\section*{Isosteric heat of CO on a surface with Cu and Ru areas}

\textbf{Lecturer.} Here is the problem. A patterned test surface with Cu areas and Ru areas stands under CO gas at $T=300$ K and $p=50$ Pa. Count as sites those that exchange CO with the gas. A fraction $w_{\mathrm{Cu}}=0.8$ of them lies on Cu and $w_{\mathrm{Ru}}=0.2$ on Ru. Sites are independent, hold at most one molecule each, and are alike within each area, so each class $i$ follows a Langmuir isotherm with the constant
\begin{equation}
K_i(T)=\frac{1}{p_0}\,e^{q_i/k_BT}.
\end{equation}
The model uses assumed heats $q_{\mathrm{Cu}}=0.5$ eV and $q_{\mathrm{Ru}}=0.7$ eV and an assumed common constant $p_0=1000$ GPa, all independent of temperature. Boltzmann's constant is $k_B=0.0861733$ meV/K. Find

(a) the coverage of each class and the total coverage;

(b) the isosteric heat at that total coverage;

(c) the same heat from the two pressures that keep the total coverage fixed at 299 K and 301 K.

\textbf{Student.} I can do (b) at once. I average the two heats over the adsorbed molecules.

\textbf{Lecturer.} First state what the isosteric heat is. With heat released on adsorption counted as positive,
\begin{equation}
q_{\mathrm{st}}=k_BT^2\left(\frac{\partial\ln p}{\partial T}\right)_{\theta},
\qquad
\theta=\sum_i w_i\theta_i .
\end{equation}
For an ideal gas and an adsorbed layer of neglected volume, the Clausius--Clapeyron relation makes this the heat released per molecule added at constant $T$ and $p$. What is held fixed in the derivative?

\textbf{Student.} The coverage, so $\theta_{\mathrm{Cu}}$ and $\theta_{\mathrm{Ru}}$.

\textbf{Lecturer.} Their weighted sum is fixed. The two parts may change in opposite directions. Write the isotherm with $x_i=K_ip$:
\begin{equation}
\theta_i=\frac{x_i}{1+x_i},
\qquad
\frac{d\theta_i}{d\ln x_i}=\frac{x_i}{(1+x_i)^2}=\theta_i(1-\theta_i).
\end{equation}
Since $d\ln K_i/dT=-q_i/(k_BT^2)$, a joint change of $p$ and $T$ gives
\begin{equation}
d\theta=\sum_i w_i\theta_i(1-\theta_i)\left(d\ln p-\frac{q_i}{k_BT^2}\,dT\right).
\end{equation}
Set $d\theta=0$ and solve for $k_BT^2\,d\ln p/dT$:
\begin{equation}
q_{\mathrm{st}}=\frac{\sum_i w_i\theta_i(1-\theta_i)\,q_i}{\sum_i w_i\theta_i(1-\theta_i)} .
\end{equation}

\textbf{Student.} What does the factor $\theta_i(1-\theta_i)$ mean, apart from being a derivative?

\textbf{Lecturer.} The occupation $n$ of one site is 1 with probability $\theta_i$ and 0 with probability $1-\theta_i$. Its variance is
\begin{equation}
\theta_i(1-\theta_i)^2+(1-\theta_i)\theta_i^2=\theta_i(1-\theta_i),
\end{equation}
which is the factor that the derivative produced. Now do part (a).

\textbf{Student.} The pressures cancel in $x_i=(p/p_0)\,e^{q_i/k_BT}$, so $x_i$ is a pure number:
\begin{align}
x_{\mathrm{Cu}}&=0.01255, & \theta_{\mathrm{Cu}}&=0.01239,\\
x_{\mathrm{Ru}}&=28.74, & \theta_{\mathrm{Ru}}&=0.9664.
\end{align}
The total is
\begin{equation}
\theta=w_{\mathrm{Cu}}\theta_{\mathrm{Cu}}+w_{\mathrm{Ru}}\theta_{\mathrm{Ru}}=0.2032.
\end{equation}
Of the adsorbed molecules, a fraction 0.951 sits on Ru. So the heat has to be close to the Ru value.

\textbf{Lecturer.} Put the numbers into the formula before you decide.

\textbf{Student.} The variances per site are 0.0122 on Cu and 0.0325 on Ru. Ru wins again, as I said.

\textbf{Lecturer.} Per site, yes. Because
\begin{equation}
\theta_i(1-\theta_i)=\tfrac14-\left(\theta_i-\tfrac12\right)^2,
\end{equation}
the class closer to half filling has the larger variance per site, and here that is Ru. The weight in the mean also contains the number of sites.

\textbf{Student.} Then the weights $g_i=w_i\theta_i(1-\theta_i)$ are
\begin{equation}
g_{\mathrm{Cu}}=0.00979,\qquad g_{\mathrm{Ru}}=0.00650,
\end{equation}
and Cu has the larger one. For part (b),
\begin{equation}
q_{\mathrm{st}}=\frac{g_{\mathrm{Cu}}\,(0.5\ \mathrm{eV})+g_{\mathrm{Ru}}\,(0.7\ \mathrm{eV})}{g_{\mathrm{Cu}}+g_{\mathrm{Ru}}}=0.5798\ \mathrm{eV}.
\end{equation}
My average over the adsorbed molecules would have been
\begin{equation}
\bar q=\frac{\sum_i w_i\theta_iq_i}{\theta}=0.6902\ \mathrm{eV}.
\end{equation}
I still don't see what is wrong with it. Those molecules did release that heat.

\textbf{Lecturer.} They did, and $\bar q$ answers a different question. Filling the bare surface at constant $T$ up to coverage $\theta$ releases a heat $H=\sum_i w_i\theta_iq_i$ per site. Your average is $H/\theta$. The isosteric heat is the slope. Raise the pressure slightly at constant $T$:
\begin{equation}
\left(\frac{\partial H}{\partial\theta}\right)_T
=\frac{\partial H/\partial\ln p}{\partial\theta/\partial\ln p}
=\frac{\sum_i w_i\theta_i(1-\theta_i)\,q_i}{\sum_i w_i\theta_i(1-\theta_i)}
=q_{\mathrm{st}} .
\end{equation}
Of the molecules added in that small step, a fraction $g_{\mathrm{Cu}}/(g_{\mathrm{Cu}}+g_{\mathrm{Ru}})=0.601$ goes to Cu. The Ru sites hold most of the CO, but few of them are free to take more.

Pressure $p$ is varied in the plot of $q_{\mathrm{st}}$ and $\bar q$, with $T=300$ K, the site fractions, the two heats and $p_0$ held fixed. The two curves start together near the Ru heat, but $q_{\mathrm{st}}$ falls first and approaches the Cu heat, while $\bar q$ still counts the molecules already on Ru. At 50 Pa the slope has already dropped well below the average.

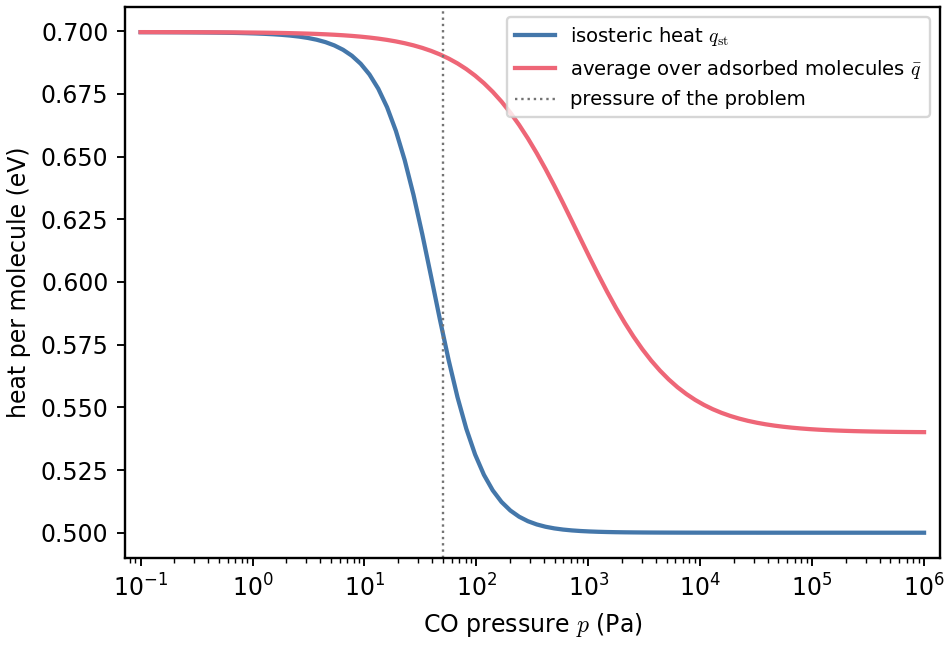

\textbf{Student.} You used the same weights twice, so of course the results agree. I want a check that never mentions them.

\textbf{Lecturer.} That is part (c). Choose a temperature $T'$ and write $a=K_{\mathrm{Cu}}(T')$ and $b=K_{\mathrm{Ru}}(T')$. The pressure $p'$ that keeps the total coverage at $\theta$ obeys
\begin{equation}
\frac{w_{\mathrm{Cu}}\,a p'}{1+a p'}+\frac{w_{\mathrm{Ru}}\,b p'}{1+b p'}=\theta .
\end{equation}
Multiply by both denominators and use $w_{\mathrm{Cu}}+w_{\mathrm{Ru}}=1$:
\begin{equation}
ab(1-\theta)\,p'^2+\left[w_{\mathrm{Cu}}a+w_{\mathrm{Ru}}b-\theta(a+b)\right]p'-\theta=0 .
\end{equation}

\textbf{Student.} A quadratic has two roots. Which pressure do I take?

\textbf{Lecturer.} For $0<\theta<1$ the first coefficient is positive and the last term is negative. The product of the roots is therefore negative, and one root is positive. With $A=ab(1-\theta)$ and $B$ for the bracket,
\begin{equation}
p'=-\frac{B}{2A}+\sqrt{\left(\frac{B}{2A}\right)^2+\frac{\theta}{A}} .
\end{equation}
Here $a$ and $b$ have the unit 1/Pa, so $A$ has 1/Pa$^2$, $B$ has 1/Pa, and $p'$ comes out in Pa.

\textbf{Student.} I get $p_-=46.3875$ Pa at $T_-=299$ K and $p_+=53.8685$ Pa at $T_+=301$ K. The definition is equivalent to $q_{\mathrm{st}}=-k_B\,[\partial\ln p/\partial(1/T)]_\theta$, so the difference quotient is
\begin{equation}
q_{\mathrm{st}}\approx\frac{k_B\ln(p_+/p_-)}{1/T_--1/T_+}=0.5798\ \mathrm{eV}.
\end{equation}
It agrees with part (b) to within one part in a thousand, and no variance went into it. So I average over the sites that respond.

\textbf{Lecturer.} Yes, with each class weighted by its number of sites times the variance per site. In this model that gives $q_{\mathrm{st}}=0.580$ eV at a total coverage of 0.203, closer to the Cu heat although most of the CO sits on Ru.